# Why is the unit cell of a (6,5) nanotube so long, and is there a case small enough to count by hand?

I roll a model honeycomb sheet, with an assumed lattice constant $a=$ 0.25 nm, along $\mathbf C=n\mathbf a_1+m\mathbf a_2$ and look for the repeat distance $T$ along the tube axis. For (6,6) I find one lattice constant and 24 atoms per cell. For (6,5) the recipe gives 16.5 lattice constants and 364 atoms, although the circumference has hardly changed.

The formulas contain $d_R=\gcd(2n+m,\,2m+n)$. Where does this divisor come from? Are all those atoms really independent of each other? I would like a chiral example in which every hexagon can be listed.

---

## Answer

The period is long because it takes a long walk to find a lattice point exactly perpendicular to $\mathbf C$. The atoms are not independent: in a (6,5) tube, one screw operation generates every hexagon from a single one. The (2,1) tube shows both facts with 14 hexagons.

### Conventions

The vectors $\mathbf a_1$ and $\mathbf a_2$ enclose an angle of 60° and have the same length $a$, the lattice constant, so $\mathbf a_1\cdot\mathbf a_2=a^2/2$. The value $a=$ 0.25 nm is an assumed parameter of the model sheet, and every length in nanometres below rests on it. I write $(i,j)$ for $i\mathbf a_1+j\mathbf a_2$ and put the lattice points at the centres of the hexagons. Each hexagon has six corners, each shared by three hexagons, which makes two atoms per lattice point.

The sheet is rolled without stretching, and distances are measured along the cylinder surface. Chiral tubes are labelled by $0<m<n$. The angle $\theta$ lies between $\mathbf C$ and $\mathbf a_1$, and $C=|\mathbf C|$. This is a purely geometrical model, so no energies enter.

### The smallest chiral tube: (2,1)

Here $\mathbf C=(2,1)$ and

$$C^2=a^2(2^2+2\cdot1+1^2)=7a^2 .$$

**Step 1: the period.** A translation along the axis unrolls to a translation of the sheet that is perpendicular to $\mathbf C$ and maps the honeycomb onto itself. It is therefore a lattice vector $(i,j)$ with

$$\mathbf C\cdot(i\mathbf a_1+j\mathbf a_2)=\frac{a^2}{2}(5i+4j)=0 .$$

Since 5 and 4 have no common factor, $i$ must be a multiple of 4. The shortest nonzero solution, up to sign, is $\mathbf T=(4,-5)$. Its length is

$$T=a\sqrt{4^2-4\cdot5+5^2}=\sqrt3\,C ,$$

which is 4.58 lattice constants.

**Step 2: coordinates on the tube.** Write any lattice point as $(i,j)=u\mathbf C+v\mathbf T$. Then $u$ counts turns around the tube and $v$ counts periods along it. Solving the two linear equations gives

$$u=\frac{5i+4j}{N},\qquad v=\frac{i-2j}{N},\qquad N=\left|2\cdot(-5)-1\cdot4\right| .$$

The determinant gives $N=$ 14. So far $N$ is just a denominator; the next step shows that it is also the number of hexagons.

**Step 3: the count.** The step $\mathbf a_1=(1,0)$ has $u=5/N$ and $v=1/N$. It turns the tube by 129 degrees and advances by $T/N$.

Take any lattice point and call its height index $k=i-2j$. Subtract $k\mathbf a_1$ from it. The remainder has height zero, so its components satisfy $i'=2j'$, and it equals $j'\mathbf C$. On the tube, a multiple of $\mathbf C$ is no displacement at all. The original point is therefore the same point of the tube as $k\mathbf a_1$.

Each height $kT/N$ thus carries exactly one hexagon. One period contains the heights $k=0,1,\dots,N-1$, and hence $N$ hexagons and $2N=$ 28 atoms.

Here is the complete cell. Going up one height at a time, the angular positions, in units of $1/N$ of a turn, are

0, 5, 10, 1, 6, 11, 2, 7, 12, 3, 8, 13, 4, 9.

Every angular position occurs once. The next step returns to position 0, one period higher, after five full turns:

$$N\mathbf a_1=5\mathbf C+\mathbf T .$$

As a check, the length of one step must be $a$. Since $\mathbf C\perp\mathbf T$, its square is

$$\frac{5^2C^2+T^2}{N^2}=\frac{(25\cdot7+3\cdot7)a^2}{N^2}=a^2 .$$

### The same steps for any (n,m)

The scalar products $\mathbf C\cdot\mathbf C$ and $\mathbf C\cdot\mathbf a_1$ give the diameter and the chiral angle:

$$d=\frac C\pi=\frac{a}{\pi}\sqrt{n^2+nm+m^2},\qquad \cos\theta=\frac{2n+m}{2\sqrt{n^2+nm+m^2}} .$$

A lattice vector $(i,j)$ is perpendicular to $\mathbf C$ when

$$(2n+m)\,i+(2m+n)\,j=0 .$$

This is where the divisor enters. Dividing the equation by $d_R$ leaves two coefficients without a common factor. The shortest solution is then

$$\mathbf T=(t_1,t_2)=\left(\frac{2m+n}{d_R},\,-\frac{2n+m}{d_R}\right),\qquad T=\frac{\sqrt3\,C}{d_R}.$$

The determinant of $\mathbf C$ and $\mathbf T$ has the magnitude

$$N=|n t_2-m t_1|=\frac{2(n^2+nm+m^2)}{d_R},$$

and the tube coordinates become

$$u=\frac{t_1j-t_2i}{N},\qquad v=\frac{mi-nj}{N}.$$

Let $g=\gcd(n,m)$. The integer $mi-nj$ takes every multiple of $g$ and no other value, so one period contains $N/g$ different heights. Two points at the same height differ by a multiple of $\mathbf C/g$, so each height carries $g$ hexagons. The product is $N$ hexagons, or $2N$ atoms, per cell. Setting $n=2$, $m=1$, $d_R=1$ reproduces the list above.

### Which values can the divisor take?

Any common divisor of $2n+m$ and $2m+n$ also divides

$$2(2n+m)-(2m+n)=3n\quad\text{and}\quad 2(2m+n)-(2n+m)=3m ,$$

and therefore divides $3g$. Since $g$ itself divides both numbers, $d_R$ is either $g$ or $3g$. It is $3g$ when $n-m$ is a multiple of $3g$, and $g$ otherwise.

This also proves that no chiral tube has a smaller cell than (2,1). Write $n=gp$ and $m=gq$ with $p>q\ge1$:

- If $d_R=g$, then $N=2g(p^2+pq+q^2)\ge2\cdot7$.
- If $d_R=3g$, then $p\ge q+3$, so $p^2+pq+q^2\ge4^2+4+1=3\cdot7$. Again $N\ge2\cdot7$.

The second bound is reached by (4,1), whose cell is the (2,1) rectangle with its sides exchanged. Rolling that rectangle along $(4,-5)$ instead of $(2,1)$ gives the mirror image of the (4,1) tube. The circumference and the period swap roles, while the area and the number of hexagons stay the same.

### Back to (6,5)

Now $2n+m=$ 17 and $2m+n=$ 16. These are consecutive integers, so $d_R=1$. For (6,6) both numbers equal 18, and so does $d_R$.

| tube | $d_R$ | $C/a$ | $T/a$ | $T/d$ | hexagons $N$ | atoms $2N$ |
|---|---|---|---|---|---|---|
| (2,1) | 1 | 2.65 | 4.58 | 5.44 | 14 | 28 |
| (4,1) | 3 | 4.58 | 2.65 | 1.81 | 14 | 28 |
| (6,5) | 1 | 9.54 | 16.5 | 5.44 | 182 | 364 |
| (6,6) | 18 | 10.4 | 1.00 | 0.302 | 12 | 24 |

From (6,5) to (6,6) the circumference grows by a factor of 1.09, but the divisor jumps from 1 to 18. That jump shortens the period.

The jump of the divisor between (6,5) and (6,6) is the last step in the plot, which shows the circumference and the period of the tubes $(6,m)$ in units of $a$, with $n=6$ held fixed. The circumference grows smoothly with $m$, while the period jumps up and down. It reaches the upper curve $\sqrt3\,C$ only for (6,1) and (6,5), where $d_R=1$, and drops to one lattice constant at (6,6).

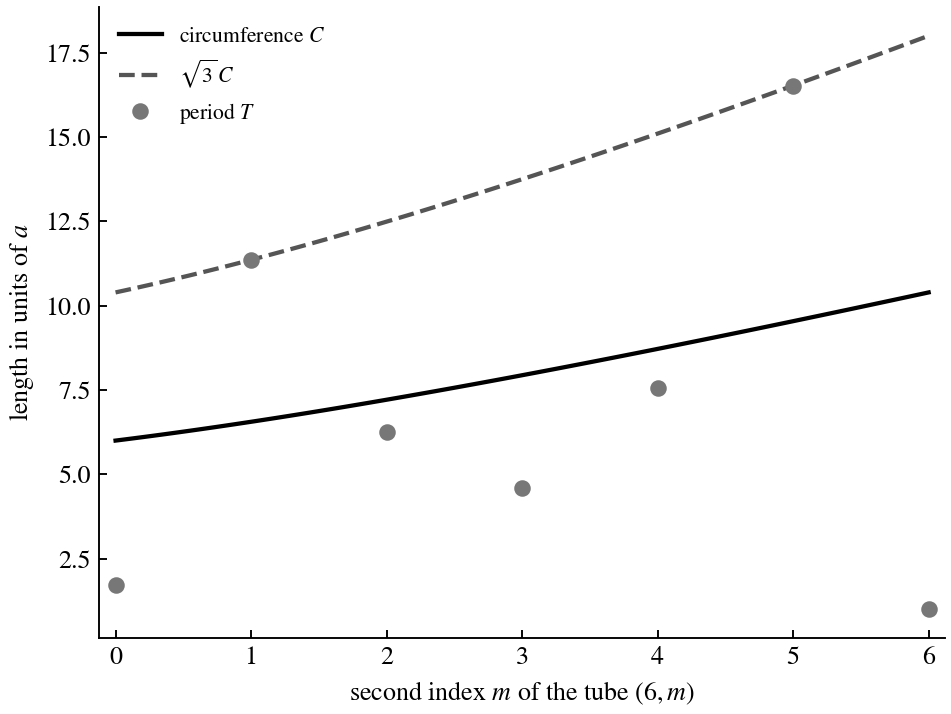

The ratio

$$\frac Td=\frac{\sqrt3\,\pi}{d_R}$$

depends on the tube through $d_R$ alone. The (2,1) and (6,5) cells therefore have the same proportions, and no tube has a period longer than $\sqrt3\,\pi$ diameters.

With the assumed lattice constant, the (6,5) tube has

- diameter $d=$ 0.759 nm,
- chiral angle $\theta=$ 27.0 degrees,
- period $T=$ 4.13 nm.

### Are the atoms independent?

No. Since 6 and 5 have no common factor, $g=1$ and each height again carries one hexagon. The step that climbs by a single height is $\mathbf R=-(\mathbf a_1+\mathbf a_2)$, because $mi-nj=-5+6=1$. Its angular part is $u=-w/N$ with $w=t_1-t_2=$ 33, and therefore

$$N\mathbf R=-w\,\mathbf C+\mathbf T .$$

Each step turns the tube by 65.3 degrees in the negative sense and advances by $T/N$, which is 0.0227 nm for the assumed lattice constant. After 182 steps and 33 turns, the pattern is back at its starting angle, one period higher.

So the long cell is the distance at which this screw first closes into a pure translation. Two atoms and the screw operation specify the whole (6,5) tube, just as they do for (2,1).